# Choosing a line width from Q curves

Two spiral inductors on a high-resistivity silicon chip have the same inductance, 3.9 nH, and the same number of turns. One is wound with 20 µm wide metal, the other with 10 µm. The quality factor $Q$ compares the net magnetic energy stored with the energy lost per cycle. The curves come from a lumped-circuit model; the dashed ones keep only the resistance of the metal.

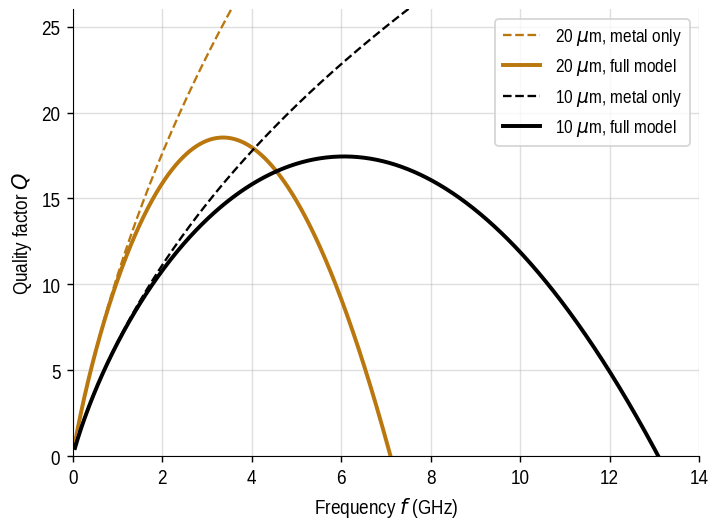

## Dashed curves: what width buys

Compare the dashed curves at 2 GHz: about 17.5 against 11, a ratio of 1.6. Doubling the width halves the resistance per length, so why not 2? The wider spiral needs a larger diameter to keep its inductance, and its wire is longer by $2/1.6 \approx 1.25$.

## Zeros: what width costs

Now find where each solid curve reaches $Q=0$. There the electric energy stored in the stray capacitance $C$ balances the magnetic energy: the coil resonances with itself. With equal inductance, $C \propto 1/f_0^2$, where $f_0$ is the frequency of the zero. Divide the two zeros and square the result: the wide coil has about 3.4 times the capacitance.

Its metal area explains only $2 \times 1.25 = 2.5$. The rest comes from the underpass, the strip that leads the inner end out beneath the turns. Each overlap is a square one line width across, so that part of $C$ quadruples.

## Solid curves: the choice

The peaks differ by only about one unit of $Q$, so the operating frequency decides. Drop a vertical line from the point where the solid curves cross. To its left, choose 20 µm; to its right, 10 µm. At 6 GHz the narrow coil already has nearly twice the $Q$ of the wide one.

Treat that boundary as a first estimate: the model omits eddy currents in neighbouring turns and in the substrate, which would lower $Q$. Above about 11 GHz, the single lumped section is itself rough.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
